Dear colleague,

The spacing of the domains in your hexagonal manganite films, and the number of vortices per unit area, follow from the cooling rate once a few premises are fixed. I derive both for a thick film first, and then for a film thinner than the frozen correlation length.

\textbf{Premises and conventions.} I treat a model film of the hexagonal manganite type. Its order parameter has two components, an amplitude and a phase $\phi$. Far below the transition the energy has six minima, at $\phi=m\pi/3$ with integer $m$, and the polarisation is $P=P_0\cos 3\phi$. At the minima $\cos 3\phi=(-1)^m$, so neighbouring minima carry opposite polarisation.

The temperature is uniform in the film and falls at a constant rate $r>0$. It passes the transition temperature $T_c$ at time $t=0$. The reduced temperature is then
\begin{equation}
\varepsilon(t)=\frac{T_c-T(t)}{T_c}=\frac{t}{\tau_Q},\qquad \tau_Q=\frac{T_c}{r},
\label{ramp}
\end{equation}
negative before the transition and positive after it. The other premises are these.

\begin{enumerate}
\item In equilibrium above $T_c$, the correlation length $\xi$ and the relaxation time $\tau$ of a thick film obey
\begin{equation}
\xi=\xi_0|\varepsilon|^{-\nu},\qquad \tau=\tau_0\left(\frac{\xi}{\xi_0}\right)^{z}=\tau_0|\varepsilon|^{-z\nu},
\label{critical}
\end{equation}
with positive $\nu$ and $z$, and $\tau_Q>\tau_0$.
\item The order parameter follows equilibrium until the time left before the transition equals the relaxation time. From then on its phase pattern is frozen.
\item The sixfold anisotropy is left out until the pattern has frozen, so that all phases are equally likely.
\item Vortices are counted before any of them annihilate.
\end{enumerate}

\textbf{The frozen length.} Let a hat mark values at freeze-out. The time left is $|t|=|\varepsilon|\tau_Q$, so the second premise reads
\begin{equation}
\tau_0\hat\varepsilon^{-z\nu}=\hat\varepsilon\,\tau_Q,\qquad \hat\varepsilon=|\varepsilon(\hat t)|.
\label{freeze}
\end{equation}
The left side falls with $\hat\varepsilon$ and the right side rises, so there is one solution. Multiplying by $\hat\varepsilon^{z\nu}/\tau_Q$ gives $\hat\varepsilon^{1+z\nu}=\tau_0/\tau_Q$, hence
\begin{equation}
\hat\varepsilon=\left(\frac{\tau_0}{\tau_Q}\right)^{1/(1+z\nu)} .
\end{equation}
Since $\tau_Q>\tau_0$, this is smaller than one. Inserting it into the first law of \eqref{critical} yields
\begin{equation}
\hat\xi=\xi_0\left(\frac{\tau_Q}{\tau_0}\right)^{\nu/(1+z\nu)} .
\label{xihat}
\end{equation}
Slower cooling gives a larger $\tau_Q$ and therefore a longer frozen length.

\textbf{Mean field.} Here the exponents, and the scale of the frozen length, can be read from an equation of motion. Let a Fourier mode $\psi_k$ of the order parameter obey the linear relaxation equation
\begin{equation}
\tau_0\frac{d\psi_k}{dt}=\left(\varepsilon-\xi_0^2k^2\right)\psi_k .
\label{mode}
\end{equation}
At fixed $\varepsilon<0$ the mode decays at the rate
\begin{equation}
\frac{|\varepsilon|+\xi_0^2k^2}{\tau_0}=\frac{|\varepsilon|}{\tau_0}\left(1+k^2\xi^2\right),\qquad \xi=\xi_0|\varepsilon|^{-1/2}.
\end{equation}
The uniform mode has $\tau=\tau_0/|\varepsilon|$. Comparison with \eqref{critical} gives $\nu=1/2$ and $z\nu=1$, so $z=2$.

Now let $\varepsilon=t/\tau_Q$ and define $s=t/\sqrt{\tau_0\tau_Q}$ and $\kappa=k\,\xi_0(\tau_Q/\tau_0)^{1/4}$. Multiplying \eqref{mode} by $\sqrt{\tau_Q/\tau_0}$ turns it into
\begin{equation}
\frac{d\psi_k}{ds}=(s-\kappa^2)\psi_k,\qquad \frac{\psi_k(s)}{\psi_k(0)}=\exp\left(\frac{s^2}{2}-\kappa^2 s\right).
\end{equation}
The cooling rate has dropped out. Modes with the same $\kappa$ are amplified by the same factor at the same $s$. The length that scales $k$ is $\xi_0(\tau_Q/\tau_0)^{1/4}$, which is \eqref{xihat} with $\nu=1/2$ and $z=2$. In this linear model the equation of motion thus supplies the same scaling length as the freeze-out premise.

\textbf{From length to vortices.} A frozen length becomes a count once the pattern is specified. I tile the film surface with regular hexagonal patches whose centres are $\hat\xi$ apart. Each patch has its own phase, drawn independently and uniformly from the circle. Between neighbouring patches the phase runs along the shorter arc. These are premises of the patch model, and they fix the prefactors below.

Three patches meet at each corner. Rotate all phases so that the first is zero, and call the others $a$ and $b$, both between $-\pi$ and $\pi$. The arcs from the first patch to the second and from the third back to the first are $a$ and $-b$. The arc from the second to the third is $b-a$ if $|b-a|<\pi$. The three then add to zero and there is no vortex. If $|b-a|>\pi$, the shorter arc differs from $b-a$ by $2\pi$ in size, and the phase winds once around the corner.

In the square of possible $(a,b)$, of area $4\pi^2$, the region $|b-a|>\pi$ consists of two right triangles with legs $\pi$. The probability of a vortex is therefore
\begin{equation}
p=\frac{2\times\pi^2/2}{4\pi^2}=\frac14 .
\label{prob}
\end{equation}

A hexagon with distance $\hat\xi$ between opposite sides has area $\sqrt3\,\hat\xi^2/2$. It has six corners, each shared by three hexagons, which makes two corners per patch. The number of vortices of either sign per unit area is
\begin{equation}
n=\frac{2p}{\sqrt3\,\hat\xi^2/2}=\frac{1}{\sqrt3\,\hat\xi^2}.
\label{density}
\end{equation}
With \eqref{xihat} this becomes
\begin{equation}
n=\frac{1}{\sqrt3\,\xi_0^2}\left(\frac{\tau_Q}{\tau_0}\right)^{-2\nu/(1+z\nu)} .
\label{kz}
\end{equation}
Since $\tau_Q=T_c/r$, the density grows with the cooling rate as $r^{2\nu/(1+z\nu)}$. The mean-field exponent is $1/2$. For a thick film of the three-dimensional XY class I use the assumed values $\nu$ = 0.67 and $z$ = 2, which give an exponent of 0.573.

\textbf{From length to domains.} After freeze-out the anisotropy acts, and I let each point relax to the nearest of the six minima. The domain walls then lie where the frozen phase equals $\pi/6+m\pi/3$. There $\cos 3\phi$ changes sign, so each wall separates opposite polarisations.

Around a vortex the three arcs add to $2\pi$ in size, and each is shorter than $\pi$. None of them can run backwards, because the other two would then have to supply at least $2\pi$. The phase thus turns steadily through one full circle and meets each of the six wall values once. Six domains meet at the vortex, with alternating polarisation.

For the domain size, follow a straight row of neighbouring patch centres. The phase difference between two neighbours is uniform between $-\pi$ and $\pi$, so the mean length of the arc is $\pi/2$. Wall values are $\pi/3$ apart on the circle, and the starting phase is uniform and independent of the difference. The mean number of walls per step is therefore $(\pi/2)/(\pi/3)=3/2$. The mean distance between walls along the row is
\begin{equation}
D=\frac{2}{3}\,\hat\xi .
\label{domain}
\end{equation}
The domain size thus grows as $\tau_Q^{\nu/(1+z\nu)}$ in a thick film. Combining \eqref{density} and \eqref{domain} eliminates the frozen length:
\begin{equation}
nD^2=\frac{4}{9\sqrt3}.
\label{ratio}
\end{equation}
You can test this product without knowing $\xi_0$, $\tau_0$ or the exponents. If it changes with the cooling rate, at least one premise behind the count fails.

\textbf{When the film becomes two-dimensional.} Let the thickness be $d>\xi_0$. As long as $\hat\xi<d$, I use the thick-film law. It ends when $\hat\xi=d$, and solving \eqref{xihat} for $\tau_Q$ at that point gives
\begin{equation}
\tau_\times=\tau_0\left(\frac{d}{\xi_0}\right)^{z+1/\nu},\qquad r_\times=\frac{T_c}{\tau_\times}.
\label{cross}
\end{equation}
Cooling slower than $r_\times$ lets the correlations reach across the film before they freeze. A single patch then spans the thickness, and the patches form a plane.

For this regime a law for $\xi$ beyond $d$ is needed. I measure $\varepsilon$ from the film's own transition temperature, again called $T_c$, and use the scaled distance
\begin{equation}
y=|\varepsilon|\left(\frac{d}{\xi_0}\right)^{1/\nu}.
\end{equation}
The thick-film law becomes $\xi=d\,y^{-\nu}$, and $\xi=d$ at $y=1$. For $y<1$ I take the form of the Berezinskii--Kosterlitz--Thouless transition on its disordered side, where $\ln\xi$ contains a term proportional to $y^{-1/2}$. This applies to a two-dimensional XY system, hence to our film under the third premise. The model is
\begin{equation}
\frac{\xi}{d}=
\begin{cases}
y^{-\nu}, & y\ge1,\\[2pt]
\exp\left[b\left(y^{-1/2}-1\right)\right], & y\le1 .
\end{cases}
\label{model}
\end{equation}
The two pieces agree at $y=1$. Their slopes there are $-\nu$ and $-b/2$, and requiring a smooth join sets $b=2\nu$. I keep $\tau=\tau_0(\xi/\xi_0)^z$ with the same $z$ on both pieces, as a further premise of the model.

Write $u=\hat\xi/d$ and $\theta=\tau_Q/\tau_\times$, and let $y$ now denote its value at freeze-out. The time left is $y\,(\xi_0/d)^{1/\nu}\tau_Q$, and the relaxation time is $\tau_0(d/\xi_0)^z u^z$. Setting them equal and using \eqref{cross} gives
\begin{equation}
y\,\theta=u^z .
\label{filmfreeze}
\end{equation}
For $\theta\le1$ the first piece of \eqref{model} applies. It gives $y^{1+z\nu}=1/\theta$ and
\begin{equation}
u=\theta^{\nu/(1+z\nu)},
\label{thick}
\end{equation}
which is \eqref{xihat} in scaled form.

For $\theta\ge1$ the second piece applies. Put $\sigma=y^{-1/2}$, so that $\sigma\ge1$ and $u=\exp[2\nu(\sigma-1)]$. Equation \eqref{filmfreeze} becomes $\theta=\sigma^2\exp[2z\nu(\sigma-1)]$. Its positive square root, multiplied by $z\nu\,e^{z\nu}$, reads
\begin{equation}
z\nu\sigma\,e^{z\nu\sigma}=z\nu\,e^{z\nu}\sqrt{\theta}.
\end{equation}
The Lambert function $W$ is defined by $We^{W}=x$, and for positive $x$ it has one real value. The frozen length in the two-dimensional regime is therefore
\begin{equation}
\hat\xi=d\,\exp\left[2\nu(\sigma-1)\right],\qquad
\sigma=\frac{1}{z\nu}\,W\!\left(z\nu\,e^{z\nu}\sqrt{\frac{\tau_Q}{\tau_\times}}\right).
\label{film}
\end{equation}
At $\tau_Q=\tau_\times$ this gives $\sigma=1$ and $\hat\xi=d$, as it must.

The patch argument used the surface pattern alone, so \eqref{density}, \eqref{domain} and \eqref{ratio} hold in both regimes. What changes is the exponent. Define the local exponent $\alpha=-d\ln n/d\ln\tau_Q$. Because $n\propto u^{-2}$, it is
\begin{equation}
\alpha=2\,\frac{d\ln u/d\sigma}{d\ln\theta/d\sigma}
=\frac{4\nu}{2/\sigma+2z\nu}=\frac{2\nu\sigma}{1+z\nu\sigma}.
\label{alpha}
\end{equation}
At $\sigma=1$ this is the thick-film exponent. It rises with $\sigma$, since $d\alpha/d\sigma=2\nu/(1+z\nu\sigma)^2$ is positive, and it tends to $2/z$ for very slow cooling. On a doubly logarithmic plot of $n$ against $\tau_Q$, the line therefore bends downwards beyond $\tau_\times$. One power law fitted across the bend would mix the two regimes.

The bend at the crossover is drawn here as the vortex density, multiplied by $d^2$, against $\tau_Q/\tau_\times$, with the assumed exponents $\nu$ = 0.67 and $z$ = 2 held fixed. Up to $\tau_\times$ the film follows the thick-film law. Beyond it the density falls ever further below the continuation of that law.

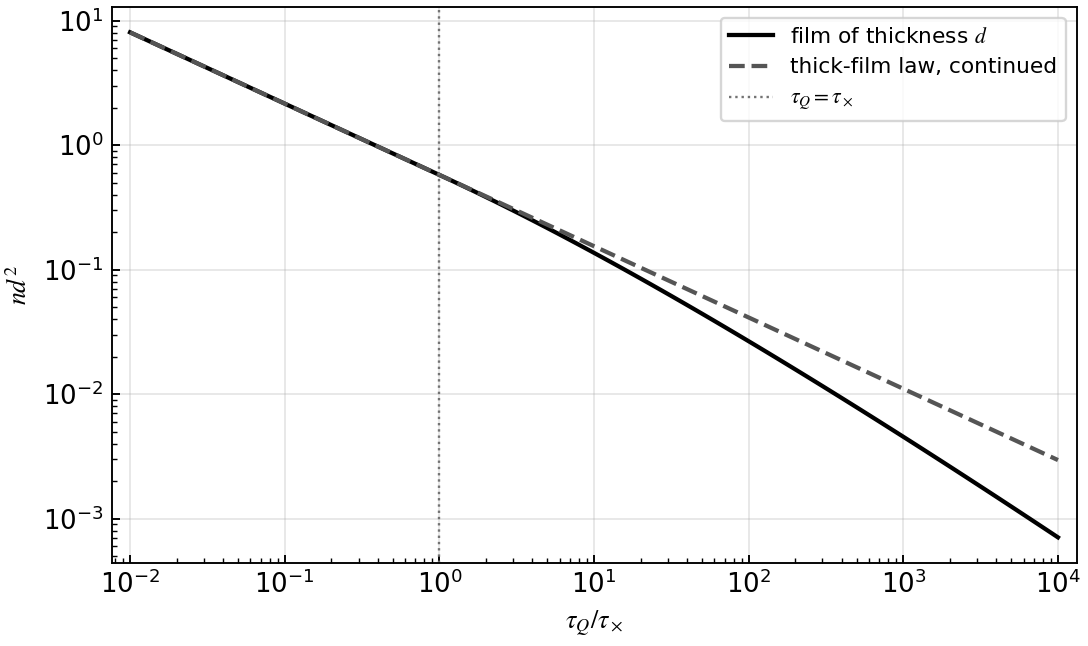

There is also a way to combine films of different thickness. By \eqref{density}, $nd^2=1/(\sqrt3\,u^2)$, and $u$ depends on the cooling rate and the thickness through $\theta$ alone. For films that share $T_c$, $\xi_0$, $\tau_0$ and the exponents, plot $nd^2$ against $r\,d^{\,z+1/\nu}$. In this model all the points fall on one curve.

\textbf{A numerical illustration.} Take a model film 100 nm thick, with the exponents assumed above. Let the further assumed parameters be $T_c$ = 1000 K, $\xi_0$ = 0.5 nm and $\tau_0$ = 1 ps. Equation \eqref{cross} gives $\tau_\times$ = 109 $\mu$s and a crossover cooling rate of 9.20 K/$\mu$s.

First cool at 100 K/$\mu$s, so that $\tau_Q$ = 10.0 $\mu$s and $\theta$ = 0.0920. This is the thick-film side. Equation \eqref{thick} gives a frozen length of 50.5 nm. The domain size is 33.7 nm, and the surface carries 226 vortices per $\mu$m$^2$.

Then cool at 0.1 K/$\mu$s, so that $\tau_Q$ = 1.00 × 10⁴ $\mu$s and $\theta$ = 92.0. The film is now on the two-dimensional side, and \eqref{film} gives $\sigma$ = 2.12 and a frozen length of 451 nm. The domain size is 301 nm, and the density is 2.83 vortices per $\mu$m$^2$. The thick-film law continued to this rate would give 4.34 per $\mu$m$^2$, which is higher. The local exponent has risen from 0.573 to 0.740.

Yours sincerely,

your colleague in theory